# The superradiant transition of the Dicke model: limits and scaling

## Model and results

$N$ two-level atoms couple equally to one field mode through

$$H=\hbar\omega\,a^\dagger a+\hbar\omega_0J_z+\frac{\hbar g}{\sqrt N}(a+a^\dagger)(J_++J_-).\tag{1}$$

Here $\omega$, $\omega_0$ and $g$ are positive angular frequencies, $[a,a^\dagger]=1$, $J_k$ is half the sum of the atoms' Pauli matrices $\sigma_k$, and $J_\pm=J_x\pm iJ_y$. Thermal averages are canonical and run over the field and all $2^N$ atomic states. For $N\to\infty$ at fixed $\omega,\omega_0,g$ and temperature $T$, the following results hold.

1. **Threshold.** At $T=0$ there is a second-order transition from a normal to a superradiant phase at $g_c=\tfrac12\sqrt{\omega\omega_0}$.
2. **Photon number.** At $T=0$, $n=\langle a^\dagger a\rangle/N$ vanishes for $g\le g_c$, and above threshold
$$n=\frac{g^2}{\omega^2}\left(1-\frac{g_c^4}{g^4}\right).\tag{2}$$
3. **Critical temperature.** For $g>g_c$, $n$ is positive below the Hepp–Lieb temperature $T_c$ given by
$$\tanh\frac{\hbar\omega_0}{2k_BT_c}=\frac{g_c^2}{g^2}.\tag{3}$$
4. **Soft mode.** At $T=0$ the lower excitation frequency vanishes at $g_c$ as
$$\epsilon_-\simeq\omega_s\sqrt{\frac{C\,|g-g_c|}{g_c}},\qquad \omega_s=\frac{\omega\omega_0}{\sqrt{\omega^2+\omega_0^2}},\tag{4}$$
with $C=2$ below and $C=4$ above threshold.

## Dimensional analysis

The four frequencies $\omega,\omega_0,g$ and $k_BT/\hbar$ form three independent ratios, chosen as

$$\lambda=\frac{4g^2}{\omega\omega_0}=\frac{g^2}{g_c^2},\qquad r=\frac{\omega}{\omega_0},\qquad t=\frac{2k_BT}{\hbar\omega_0}.$$

Each energy is therefore $\hbar\omega_0$ times a function of $\lambda,r,t$ and $N$. The distance from threshold is written $\eta=\lambda-1$.

## Proof of the thermodynamic results

Replace $a$ by a coherent-state amplitude $z=\sqrt N(x+iy)$, and let $Z_{\rm cl}$ be the atomic partition function integrated over $d^2z/\pi$. The normally and antinormally ordered symbols of $H$ differ by the constant $\hbar\omega$. The Berezin–Lieb inequalities for the field mode then give

$$Z_{\rm cl}\le Z\le e^{\hbar\omega/k_BT}Z_{\rm cl},$$

so the replacement changes the free energy per atom by at most $\hbar\omega/N$.

At fixed $z$ the atoms are independent, with Hamiltonian $\hbar(\omega_0J_z+4gxJ_x)$ and level splitting $\hbar\Omega$, where $\Omega=\sqrt{\omega_0^2+16g^2x^2}$. By Laplace's method the free energy per atom for $N\to\infty$ is the minimum of

$$f=\hbar\omega(x^2+y^2)-k_BT\ln\left[2\cosh\frac{\hbar\Omega}{2k_BT}\right].$$

The minimum has $y=0$. With $u=\Omega/\omega_0\ge1$,

$$\frac{f}{\hbar\omega_0}=\frac{u^2-1}{4\lambda}-\frac t2\ln\left[2\cosh\frac ut\right].\tag{5}$$

The derivative with respect to $u$ is $[u-\lambda\tanh(u/t)]/2\lambda$, and $\tanh(u/t)/u$ decreases monotonically. For $\lambda\tanh(1/t)\le1$ the minimum is thus at $u=1$, $x=0$. Otherwise it lies at the single root $u>1$ of

$$u=\lambda\tanh(u/t),\tag{6}$$

which corresponds to two values $\pm x$. The boundary $\lambda\tanh(1/t)=1$ is Eq. (3).

The free energy is concave in $\omega$, so its derivative converges with $N$ wherever the limit is differentiable. Hence

$$n=\frac{\partial f}{\partial(\hbar\omega)}=x^2=\frac{u^2-1}{4\lambda r}.\tag{7}$$

Equation (5) does not contain $r$: the phase boundary and the product $rn$ depend on $\lambda$ and $t$ alone.

At $T=0$, $u=\max(1,\lambda)$, and Eq. (7) becomes Eq. (2). The ground-state energy per atom is $-\hbar\omega_0/2$ below threshold and $-\hbar\omega_0(\lambda+1/\lambda)/4$ above it. Its first derivative is continuous at $\lambda=1$ and its second derivative jumps, which proves result 1.

The scaled photon number $rn$ from Eqs. (6) and (7) is plotted against $\lambda$ at the fixed temperatures $t=0$, 1, 2 and 3; the curves hold for every $r$. Each leaves zero with a finite slope at $\lambda=\coth(1/t)$, so heating moves the onset from $\lambda=1$ to stronger coupling. With increasing $\lambda$ they all approach the line $rn=\lambda/4$, that is $n=g^2/\omega^2$, from below.

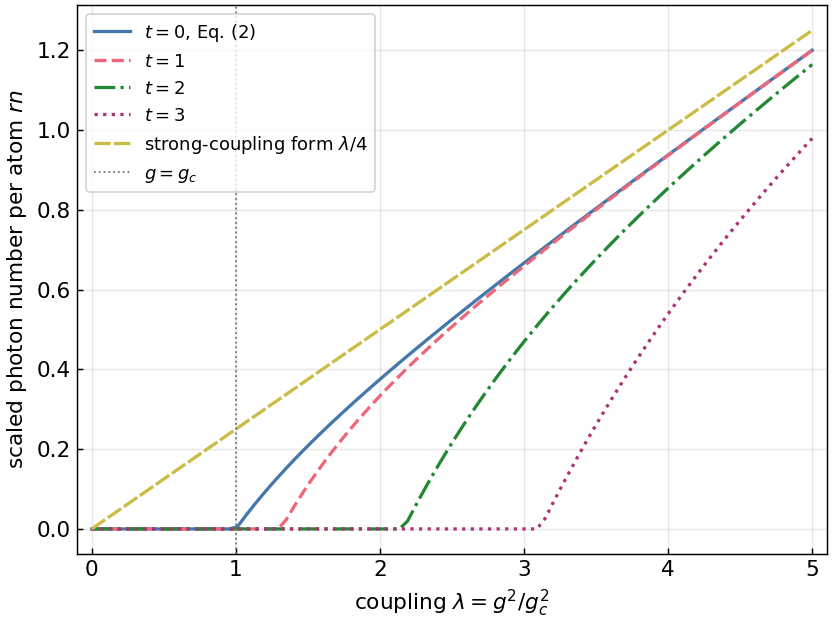

## Proof of the soft-mode law

Take $T=0$ and the sector $J=N/2$, which contains the aligned spins of the minimum. Put $a=\sqrt N x+c$ and rotate the spin about the $y$ axis through $\theta$, with $\cos\theta=1/u$ and $\sin\theta=4gx/\Omega$. The Holstein–Primakoff representation of the rotated spin is $J_z'=b^\dagger b-N/2$ and $J_x'\simeq\sqrt N(b+b^\dagger)/2$. The linear term is proportional to $\omega x-g\sin\theta$, which vanishes at the minimum. Apart from a constant and terms of order $N^{-1/2}$,

$$H_2/\hbar=\omega\,c^\dagger c+\Omega\,b^\dagger b+g\cos\theta\,(c+c^\dagger)(b+b^\dagger).$$

In the coordinates $q_1=(c+c^\dagger)/\sqrt{2\omega}$ and $q_2=(b+b^\dagger)/\sqrt{2\Omega}$ this describes two unit-mass oscillators with force matrix

$$K=\begin{pmatrix}\omega^2&\sqrt s\,\omega\omega_0\\ \sqrt s\,\omega\omega_0&u^2\omega_0^2\end{pmatrix},\qquad s=\frac\lambda u=\min(1,\lambda).$$

Its eigenvalues $\epsilon^2$ obey

$$(\epsilon^2-\omega^2)(\epsilon^2-u^2\omega_0^2)=s\,\omega^2\omega_0^2,\tag{8}$$

so that

$$\epsilon_\pm^2=\frac{\omega_0^2}{2}\left[r^2+u^2\pm\sqrt{(r^2-u^2)^2+4sr^2}\right].\tag{9}$$

The roots have sum $S=\omega^2+u^2\omega_0^2$ and product $P=\omega^2\omega_0^2(u^2-s)$. Near threshold $P\ll S^2$, and $\epsilon_-^2=P/S+P^2/S^3+\dots$ gives

$$\epsilon_-^2=\omega_s^2|\eta|\left[1+\frac{r^2|\eta|}{(1+r^2)^2}+O(\eta^2)\right]\qquad(\eta<0),$$

$$\epsilon_-^2=2\omega_s^2\eta\left[1+\left(\frac12-\frac{2}{(1+r^2)^2}\right)\eta+O(\eta^2)\right]\qquad(\eta>0).$$

Since $\eta\simeq2(g-g_c)/g_c$, the leading terms are Eq. (4). Both correction coefficients are bounded for all $r$.

## Limits of the coupling

**Weak coupling.** Below threshold, the two terms under the square root of Eq. (9) are equal at

$$\lambda_\times=\tfrac14(r-1/r)^2.$$

For $\lambda\ll\min(1,\lambda_\times)$, one iteration of Eq. (8) gives shifts quadratic in $g$:

$$\epsilon_{\rm field}\simeq\omega\left[1+\frac{\lambda}{2(r^2-1)}\right],\qquad \epsilon_{\rm atom}\simeq\omega_0\left[1-\frac{\lambda r^2}{2(r^2-1)}\right].$$

At resonance $\lambda_\times=0$, and the splitting is linear in $g$:

$$\epsilon_\pm=\sqrt{\omega^2\pm2g\omega}\simeq\omega\pm g-\frac{g^2}{2\omega}.$$

The crossover $\lambda_\times$ lies in the normal phase when $\sqrt2-1<r<\sqrt2+1$.

**Just above threshold.** Equation (2) reads $n=(\lambda-1/\lambda)/4r$, so $n\simeq(\eta/2r)(1-\eta/2)$ for $\eta\ll1$.

**Strong coupling.** For $\lambda\gg1$, $n$ approaches $g^2/\omega^2$ with relative correction $-1/\lambda^2$. It equals half of $g^2/\omega^2$ at $\lambda=\sqrt2$. For $\lambda\gg\max(1,r)$, iteration of Eq. (8) gives

$$\epsilon_-\simeq\omega\left(1-\frac1{2\lambda^2}\right),\qquad \epsilon_+\simeq\frac{4g^2}{\omega}\left(1+\frac{r^2}{2\lambda^4}\right).$$

The leading terms of $n$ and $\epsilon_\pm$ are independent of $\omega_0$.

## Limits of the frequency ratio

At fixed $\lambda$, solve Eq. (8) for the factor that belongs to the slower oscillator and iterate once:

$$\epsilon_-^2\simeq\omega_0^2(u^2-s)\left(1-\frac{s}{r^2}\right)\qquad(r\gg u),$$

$$\epsilon_-^2\simeq\omega^2\left(1-\frac s{u^2}\right)\left(1-\frac{sr^2}{u^4}\right)\qquad(r\ll u).$$

The scale of the lower mode is thus $\omega_0$ for a fast field and $\omega$ for a slow one. The crossover is at $r=u$, where the diagonal elements of $K$ coincide and $\epsilon_\pm^2=\omega^2\pm\sqrt s\,\omega\omega_0$. For $r>1$ this avoided crossing lies in the superradiant phase, at $\lambda=r$.

## Limits of the temperature

Equation (3) is equivalent to $2/t_c=\ln[(\lambda+1)/(\lambda-1)]$. Its two limits are

$$k_BT_c\simeq\frac{\hbar\omega_0}{\ln(2/\eta)+\eta/2}\quad(\eta\ll1),\qquad k_BT_c\simeq\frac{2\hbar g^2}{\omega}\left(1-\frac1{3\lambda^2}\right)\quad(\lambda\gg1).$$

Thus $T_c$ vanishes as an inverse logarithm at threshold and grows as $g^2$ at strong coupling. Define the crossover by $t_c=1$, which puts it at $\lambda=\coth1$.

For $T\to0$ at fixed $\lambda>1$, Eq. (6) gives $u\simeq\lambda(1-2e^{-2\lambda/t})$. By Eq. (7) the depletion is activated, with the splitting $\hbar\lambda\omega_0$ as its gap:

$$n(T)\simeq n(0)-\frac\lambda r\,e^{-\hbar\lambda\omega_0/k_BT}.$$

Near $T_c$, write Eq. (6) as $t=u/\operatorname{artanh}(u/\lambda)$ and expand about $u=1$:

$$1-\frac{T}{T_c}\simeq(u-1)\left(\frac{\lambda t_c}{\lambda^2-1}-1\right).$$

The last bracket is positive because $\operatorname{artanh}v<v/(1-v^2)$ for $0<v<1$. With $n\simeq(u-1)/2\lambda r$,

$$n\simeq\frac{\lambda^2-1}{2\lambda r\,(\lambda t_c-\lambda^2+1)}\left(1-\frac T{T_c}\right),$$

so the amplitude $|x|$ vanishes as $(T_c-T)^{1/2}$.

## Finite atom number

At threshold the null vector of $K$ is proportional to $(1,-r)$, so the field has weight $1/(1+r^2)$ in the soft mode. That mode has ground-state variance $1/2\epsilon_-$. The divergent part of the photon number in fluctuations just above threshold is therefore

$$\langle c^\dagger c\rangle\simeq\frac\omega2\langle q_1^2\rangle\simeq\frac{\omega}{4(1+r^2)\epsilon_-}\simeq\frac{1}{4\sqrt{2\eta(1+r^2)}}.$$

Define the finite-size crossover by equating this to the coherent part, $Nn\simeq N\eta/2r$:

$$\eta_N=\frac12\left[\frac{r^2}{(1+r^2)N^2}\right]^{1/3}.\tag{10}$$

The coherent part dominates for $\eta\gg\eta_N$. At the crossover the harmonic soft-mode frequency is $\omega_s\sqrt{2\eta_N}\propto N^{-1/3}$. The width $\eta_N$ tends to $\tfrac12N^{-2/3}$ for $r\gg1$ and to $\tfrac12(r/N)^{2/3}$ for $r\ll1$.

## Cavity loss

Let the field amplitude decay at a rate $\kappa$ into a Markovian vacuum, with the atoms undamped. In the normal phase, $H_2$ then gives for $X=\langle c+c^\dagger\rangle$ and $Y=\langle b+b^\dagger\rangle$, as functions of time $\tau$,

$$[(\partial_\tau+\kappa)^2+\omega^2]X=-2g\omega Y,\qquad(\partial_\tau^2+\omega_0^2)Y=-2g\omega_0X.$$

Solutions proportional to $e^{p\tau}$ require $[(p+\kappa)^2+\omega^2](p^2+\omega_0^2)=4g^2\omega\omega_0$. A root passes through zero at the shifted threshold

$$g_\kappa=g_c\sqrt{1+\kappa^2/\omega^2}.\tag{11}$$

This tends to $g_c(1+\kappa^2/2\omega^2)$ for $\kappa\ll\omega$ and to $g_c(\kappa/\omega)(1+\omega^2/2\kappa^2)$ for $\kappa\gg\omega$. With $d=1-g^2/g_\kappa^2$ the characteristic equation is

$$p^4+2\kappa p^3+(\omega^2+\omega_0^2+\kappa^2)p^2+2\kappa\omega_0^2p+\omega_0^2(\omega^2+\kappa^2)d=0.$$

For $d\to0$ the slowest root is real, $p\simeq-(\omega^2+\kappa^2)d/2\kappa$, and vanishes linearly with the distance from threshold. For $\kappa\ll\omega$ and $d\ll1$ the two slow roots have $|p|\ll\omega_0$ and follow from the last three terms:

$$p\simeq-\frac{\kappa}{1+r^2}\pm i\omega_s\sqrt{d-d_\kappa},\qquad d_\kappa=\frac{\kappa^2}{\omega^2(1+r^2)}.\tag{12}$$

The square-root law (4), with $g_c$ replaced by $g_\kappa$, thus survives below the shifted threshold for $d_\kappa\ll d\ll1$, and the mode is overdamped for $0<d<d_\kappa$.

## Raman transitions between rubidium hyperfine states

Model each Rb atom by two hyperfine ground states, $|1\rangle$ lying $\hbar\omega_{\rm hf}$ above $|0\rangle$, and two excited states $|e_1\rangle$ and $|e_2\rangle$. A cavity mode of frequency $\omega_{\rm cav}$ drives $0\leftrightarrow e_1$ and $1\leftrightarrow e_2$ with matrix element $\hbar g_0$. Lasers of frequencies $\omega_1$ and $\omega_2$ drive $1\leftrightarrow e_1$ and $0\leftrightarrow e_2$ respectively, with matrix element $\hbar\Omega_L/2$. All atoms couple equally, the optical couplings are taken in the rotating-wave approximation, and spontaneous emission is omitted. Both excited states lie a detuning $\Delta$ above resonance, with $\Delta$ much larger than $\Omega_L$, $g_0\sqrt N$, $g_0\langle a^\dagger a\rangle^{1/2}$ and the two-photon detunings.

Second-order elimination of the excited states gives the terms $a^\dagger J_-$ from laser 1 and $a^\dagger J_+$ from laser 2, with their conjugates, each with coefficient $-\hbar g_0\Omega_L/2\Delta$. The sign is absorbed by $a\to-a$. The light shifts are equal for the two ground states, so they cancel in the splitting and lower the cavity frequency by $Ng_0^2/\Delta$. In a frame where $a$ rotates at $(\omega_1+\omega_2)/2$ and the spin at $(\omega_2-\omega_1)/2$, Eq. (1) results, with

$$\omega=\omega_{\rm cav}-\frac{\omega_1+\omega_2}{2}-\frac{Ng_0^2}{\Delta},\qquad\omega_0=\omega_{\rm hf}-\frac{\omega_2-\omega_1}{2},\qquad g=\frac{\sqrt N g_0\Omega_L}{2\Delta}.$$

The threshold is therefore set by detunings: $\lambda=\Omega_L^2/\Omega_c^2$, with $\Omega_c=\Delta\sqrt{\omega\omega_0}/(g_0\sqrt N)$. At fixed $\omega$, $\omega_0$, $g_0$, $\Delta$ and $\Omega_L$, $\lambda$ is proportional to $N$, and the photon number $Nn$ grows as $N^2$ for $\lambda\gg1$.

The following parameters are assumed, and the resulting numbers belong to this model: $N=$ 100000, $g_0/2\pi=$ 1 MHz, $\Delta/2\pi=$ 100 GHz, $\omega/2\pi=$ 1 MHz and $\omega_0/2\pi=$ 0.5 MHz. They give $r=$ 2.0, $g_c/2\pi=$ 0.354 MHz and $\Omega_c/2\pi=$ 224 MHz. The table evaluates Eqs. (2), (3) and (9) for three assumed drives and $\kappa=0$. Here $T_c$ refers to a canonical state of the rotating-frame Hamiltonian.

| $\Omega_L/2\pi$ (MHz) | $\lambda$ | $Nn$ | $\epsilon_-/2\pi$ (MHz) | $\epsilon_+/2\pi$ (MHz) | $T_c$ (µK) |
|---|---|---|---|---|---|
| 200 | 0.800 | 0 | 0.203 | 1.10 | none |
| 300 | 1.80 | 1.56 × 10⁴ | 0.629 | 1.19 | 19.2 |
| 900 | 16.2 | 2.02 × 10⁵ | 0.998 | 8.10 | 194 |

The largest of the ratios $\Omega_L/\Delta$, $g_0\sqrt N/\Delta$ and $g_0\sqrt{Nn}/\Delta$ in the table is 0.0090. For the first row, the leading critical form $\omega_s\sqrt{|\eta|}$ gives $\epsilon_-/2\pi\simeq$ 0.200 MHz. For the last row, the strong-coupling form $2\hbar g^2/k_B\omega$ gives $T_c\simeq$ 194 µK.

The crossovers of the model lie at the following drives.

| Crossover | Condition | $\lambda$ | $\Omega_L/2\pi$ (MHz) |
|---|---|---|---|
| End of quadratic shifts | $\lambda=\lambda_\times$ | 0.562 | 168 |
| Logarithmic to quadratic $T_c$ | $t_c=1$ | 1.31 | 256 |
| Half of the asymptotic photon number | $\lambda=\sqrt2$ | 1.41 | 266 |
| Avoided crossing | $\lambda=r$ | 2 | 316 |

Equation (10) gives a finite-size width $\eta_N=$ 2.15 × 10⁻⁴, at which the harmonic soft-mode frequency is $\epsilon_-/2\pi\simeq$ 9.28 kHz. An assumed loss rate $\kappa/2\pi=$ 0.1 MHz raises the threshold drive to 225 MHz by Eq. (11). In the harmonic approximation ($N\to\infty$ at fixed $g$), Eq. (12) gives $d_\kappa\simeq$ 0.0020 .